LARGEST NITROGEN BURST AT CROSSOVER: A ONE-FREQUENCY COLD STAGE

Premises
• A load lock of volume V holds N₂ at pressure P and T₀. The gas is ideal, so PV = N k T₀ for N molecules.
• At valve opening, s = 0, the cold stage is at T₁ and bare. All N molecules reach it at T₀ within time t, condense, and give their heat to the stage alone. Flow kinetic energy is neglected.
• Stage and deposit share one temperature T, which must not exceed T₂.
• A heater of power Pc holds the stage at T₁ before opening, then switches off. Refrigerator power and other heat loads stay constant, so Pc is the net spare cooling power.

General statement
Let h(T) be the enthalpy of a gas molecule at T₀ minus that of a deposited molecule at T. If the burst ends at T₂, the enthalpy balance is

N h(T₂) = ∫C dT + Pc t (integral from T₁ to T₂)

(PV)max = k T₀ [∫C dT + Pc t] / h(T₂)

C belongs to the bare stage; the deposit's heat content is in h(T₂). A lower end temperature gives a smaller integral and an h at least as large, hence a smaller N. So this is the maximum, for h(T₂) > 0.

Smallest model
Stage: M oscillators of one frequency, quantum kθ. Mean occupation n(T) = 1/(exp(θ/T) − 1), so

C = M k (θ/T)² exp(θ/T) / (exp(θ/T) − 1)²
∫C dT = M kθ (n₂ − n₁), with n₁ = n(T₁), n₂ = n(T₂)

Deposit: g oscillators per molecule, same quantum; enthalpy −w + g kθ n(T). The zero is a gas molecule at rest without rotation; w includes zero-point energy.
Gas: classical rigid rotor, enthalpy (7/2) k T₀. With a = (7/2) k T₀ + w,

h(T) = a − g kθ n(T)

Solution in time
A throttle keeps the inflow J = N/t constant. The balance

d/ds [(M + gJs) kθ n] = aJ − Pc

integrates to

n(s) = [M kθ n₁ + (aJ − Pc)s] / [kθ (M + gJs)]
T(s) = θ / ln(1 + 1/n(s))

Its slope is

dn/ds = M [J h(T₁) − Pc] / [kθ (M + gJs)²]

For J h(T₁) > Pc the stage warms steadily, and its peak is at s = t. Setting n(t) = n₂:

N = [M kθ (n₂ − n₁) + Pc t] / [a − g kθ n₂]

Multiplied by k T₀, this is the general statement term by term.

Numbers
Given: T₀ = 300 K, T₁ = 12 K, T₂ = 20 K, t = 3 s, V = 0.02 m³.
Assumed: M = 10²⁵, θ = 100 K, g = 5, w = 0.07 eV, Pc = 5 W.

Heat stored in stage: 90.3 J
Heat removed, Pc t: 15 J
h(T₂): 0.160 eV
N: 4.10 × 10²¹
(PV)max: 17.0 Pa m³
Highest load-lock pressure at opening: 850 Pa

Check: solving n(t) = n₂ numerically for N gives 17.0 Pa m³; integrating C numerically in the general statement gives 17.0 Pa m³.

Sudden burst
As t → 0 at fixed T₂, the term Pc t vanishes and the stored heat alone sets the limit: 14.6 Pa m³, or 729 Pa in the load lock. Spare cooling power raises the limit through the time over which the gas is admitted.

How does the highest load-lock pressure depend on the permitted end temperature T₂ and on the admission time? It is plotted against T₂ for a sudden burst and for t = 3 s and 9 s, with T₁ = 12 K, Pc = 5 W and all other inputs as above. The limit rises ever more steeply with T₂, whereas a longer admission lifts it by a nearly constant amount, which counts most, in proportion, at low T₂.

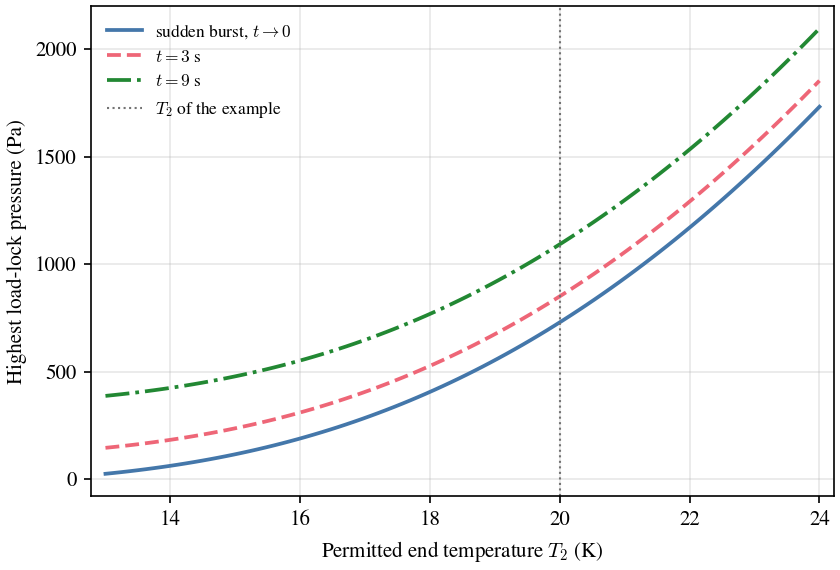

